Appendix: Polarisation charge and surface barrier from the electron density under a GaN cap

Problem

An undoped GaN cap of thickness t covers an Al0.25Ga0.75N barrier of thickness d = 30 nm on a GaN buffer. An electron gas of areal density n lies at the lower face of the barrier. The following readings of n were made up for this exercise and rounded as data are.

t = 4 nm: n = 1.03 × 10¹³ cm⁻²
t = 8 nm: n = 9.1 × 10¹² cm⁻²
t = 12 nm: n = 8.2 × 10¹² cm⁻²
t = 16 nm: n = 7.6 × 10¹² cm⁻²
t = 40 nm: n = 7.1 × 10¹² cm⁻²
t = 60 nm: n = 7.0 × 10¹² cm⁻²
t = 90 nm: n = 7.2 × 10¹² cm⁻²
t = 120 nm: n = 7.0 × 10¹² cm⁻²

Each reading has the standard error s = 10¹¹ cm⁻², rounding included, and the errors are independent. One further made-up reading, kept back for a test, gives the density of a hole gas at the upper face of the barrier for the thickest cap: 5.9 × 10¹² cm⁻², with the same standard error s.

Two parameters are sought: the polarisation charge σ per area and the surface barrier φ, which is the energy of the conduction band edge above the Fermi level at the free surface.

Model and conventions

The elementary charge q is positive, and depth is counted from the surface downwards. Energies are measured from the Fermi level, which is common to the whole stack. The polarisation charge is +σ at the lower face of the barrier and −σ at its upper face. The layers contain no other fixed charge, φ is the same for every cap, and the field vanishes below the electron gas.

Each carrier gas is a sheet at its interface. Confinement and filling energies are neglected, so the GaN conduction band edge lies at the Fermi level where the electrons are, and the GaN valence band edge lies there where holes are present.

The model uses an assumed relative permittivity ε_r = 9.5 for both cap and barrier and an assumed GaN band gap E_g = 3.4 eV. With ε = ε_r ε₀, two abbreviations are convenient:

N = σ/q,  K = ε/q².

Here K = 0.5250 eV⁻¹ nm⁻¹.

Let u be the energy of the GaN conduction band edge at the lower end of the cap. Gauss's law, applied from the field-free buffer upwards, gives a field of magnitude (σ − qn)/ε in the barrier. The conduction band edge of the barrier lies above that of GaN by the same offset at both faces, so the offset cancels from the energy difference between the two GaN edges:

u = (N − n) d/K.   (1)

Let p be the areal density of holes at the upper face. Adding the charge −σ + qp found there changes the field, and the conduction band edge in the cap rises with depth at the rate (n − p)/K. Hence

u = φ + (n − p) t/K.   (2)

Two branches of the density

Without holes, p = 0. Equating (1) and (2) gives

n = A/(d + t),  A = N d − Kφ.   (3)

For A > 0 the density falls as the cap grows, and by (1) the energy u rises. The valence band edge at the lower end of the cap is at u − E_g. It reaches the Fermi level when u = E_g. From then on the hole gas holds it there, and (1) gives a density that no longer depends on t:

n_sat = N − K E_g/d = σ/q − ε E_g/(q² d).   (4)

The cap thickness t_c at which this happens follows from (2) with p = 0, u = E_g and n = n_sat:

t_c = K(E_g − φ)/n_sat = A/n_sat − d.   (5)

The second form uses A − n_sat d = K(E_g − φ), which follows from (3) and (4). For t > t_c, equation (2) with u = E_g gives the hole density

p = n_sat − K(E_g − φ)/t = n_sat (1 − t_c/t).   (6)

It starts from zero at t_c and tends to n_sat for t → ∞. The premises are φ < E_g and n_sat > 0.

These formulas show which data are needed. The plateau (4) contains N but not φ. The falling branch (3) contains both, but in the single combination A, so any change of N by δN can be offset by a change of φ by d δN/K. One branch alone therefore cannot fix both parameters, whereas the two together can.

Inference

Assign the first four readings to the falling branch and the last four to the plateau. With w_i = 1/(d + t_i), the sum of squares on the falling branch is Σ(n_i − A w_i)². Setting its derivative with respect to A to zero gives

A = Σ n_i w_i / Σ w_i²,   (7)

where the sums run over the first four readings. The result is A = 3.477 × 10⁷ cm⁻¹. On the plateau, least squares gives the mean M of the four readings, M = 7.075 × 10¹² cm⁻², as the estimate of n_sat.

Solving (4) for N, and the relation A − n_sat d = K(E_g − φ) for φ, yields

N = M + K E_g/d,   (8)
φ = E_g − (A − M d)/K.   (9)

The numbers are

σ/q = 1.303 × 10¹³ cm⁻², or σ = 0.0209 C m⁻²,
φ = 0.82 eV.

Equation (5) then gives t_c = 19.1 nm. This lies between the fourth and fifth cap thicknesses, as the assignment of the readings requires.

Fitting the falling branch to the first four readings and the plateau to the last four gives the curve of n against t plotted here with the readings, for d = 30 nm. The density falls as the cap grows until the two branches meet at t_c, and stays constant for thicker caps.

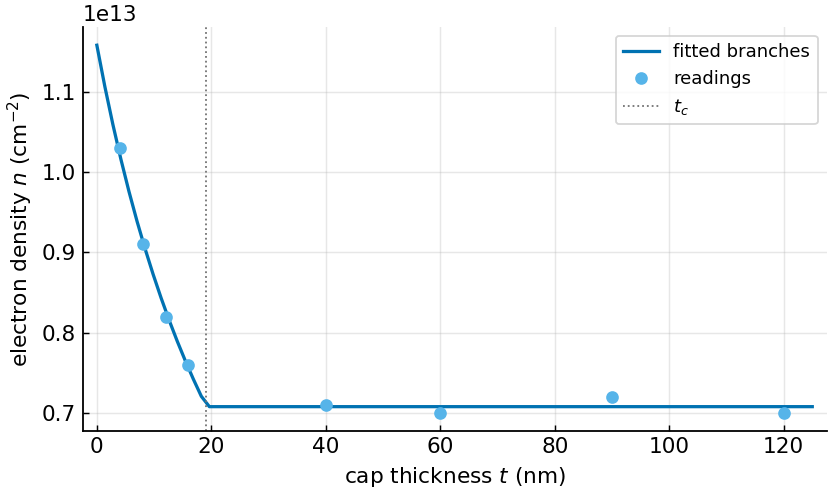

The fit can also be judged by its residuals. Their squares, divided by s² and summed over all eight readings, give χ² = 4.3. For independent errors of standard deviation s and two fitted parameters, the expected value is 8 − 2 = 6. If the fourth reading is moved to the plateau and both branches are fitted again, χ² becomes 26.2. If instead the fifth reading is moved to the falling branch, χ² becomes 426. Both neighbouring assignments fit worse.

How errors carry through

To first order, a result X that depends on independent inputs x_k with standard errors δ_k has the variance Σ (∂X/∂x_k)² δ_k². The inputs here are the readings, d, ε_r and E_g. The barrier thickness is given with the standard error δd = 0.5 nm. For the model parameters, the assumed standard errors are δε_r = 0.3 and δE_g = 0.02 eV.

Readings. The mean of four readings has the variance s²/4. In (7) the derivative of A with respect to n_i is w_i/Σw², so the variance of A is

var A = s² Σ w_i²/(Σ w_i²)² = s²/Σ w_i².

A and M come from different readings and are independent in this respect. By (8) and (9), the readings contribute s/2 to the error of N and

(1/K) √(s²/Σ w_i² + d² s²/4)

to the error of φ.

Barrier thickness. The estimate A itself depends on d through the weights. Writing (7) as A Σw_i² = Σ n_i w_i and differentiating with dw_i/dd = −w_i² gives

A′ = dA/dd = (2 Σ A w_i³ − Σ n_i w_i²)/Σ w_i².

Therefore

∂N/∂d = −K E_g/d²,  ∂φ/∂d = −(A′ − M)/K.

Permittivity. Since K is proportional to ε_r,

∂N/∂ε_r = K E_g/(d ε_r),  ∂φ/∂ε_r = (E_g − φ)/ε_r.

Band gap. From (8) and (9),

∂N/∂E_g = K/d,  ∂φ/∂E_g = 1.

The magnitudes of the four contributions are:

Readings: 5.0 × 10¹⁰ cm⁻² in σ/q; 0.047 eV in φ
Barrier thickness: 9.9 × 10¹⁰ cm⁻² in σ/q; 0.019 eV in φ
Permittivity: 1.9 × 10¹¹ cm⁻² in σ/q; 0.081 eV in φ
Band gap: 3.5 × 10¹⁰ cm⁻² in σ/q; 0.020 eV in φ

Adding them in quadrature gives the standard errors

δ(σ/q) = 2.2 × 10¹¹ cm⁻²,
δφ = 0.10 eV.

For both parameters the permittivity contributes more than the other three inputs combined in quadrature. Perfect readings, s → 0, would leave errors of 2.2 × 10¹¹ cm⁻² and 0.086 eV if the other input errors stayed the same.

The two results are not independent. Both contain M, d, ε_r and E_g, and their covariance is

cov(N, φ) = (d/K) s²/4 + (∂N/∂d)(∂φ/∂d) δd² + (∂N/∂ε_r)(∂φ/∂ε_r) δε_r² + (∂N/∂E_g)(∂φ/∂E_g) δE_g².

The data give A′ > M, so both derivatives with respect to d are negative and every term is positive. The correlation coefficient is 0.89: an overestimate of σ tends to go with an overestimate of φ.

The onset thickness behaves differently. In the form t_c = A/M − d it contains neither ε_r nor E_g. Its variance is

var t_c = var A/M² + (A/M²)² s²/4 + (A′/M − 1)² δd²,

which gives δt_c = 0.5 nm.

Test with the hole density

The reading kept back tests the model. Inserting M for n_sat and (A − M d) for K(E_g − φ) in (6) gives

p = M(1 + d/t) − A/t.   (10)

The permittivity and the band gap have cancelled, so their errors do not enter this prediction. Its variance follows from the independent errors of M, A and d:

var p = (1 + d/t)² s²/4 + var A/t² + (A′ − M)² δd²/t².

For t = 120 nm the prediction is p = 5.95 × 10¹² cm⁻², with a standard error of 6.5 × 10¹⁰ cm⁻². The reading is 5.9 × 10¹² cm⁻². The difference is smaller than the combined standard error √(var p + s²) = 1.2 × 10¹¹ cm⁻², so the hole reading agrees with the parameters inferred from the electron density.

Because ε_r and E_g cancel, this agreement tests the charge balance and the two-branch model, but not the assumed values of these two parameters. If ε_r is changed, (8) and (9) yield another pair σ and φ that reproduces the same electron densities and the same hole density. The inferred pair is thus conditional on the assumed ε_r and E_g, and the errors stated above carry that condition through their assumed uncertainties.

Result

σ/q = 1.30 × 10¹³ cm⁻² with standard error 2.2 × 10¹¹ cm⁻²
φ = 0.82 eV with standard error 0.10 eV
t_c = 19.1 nm with standard error 0.5 nm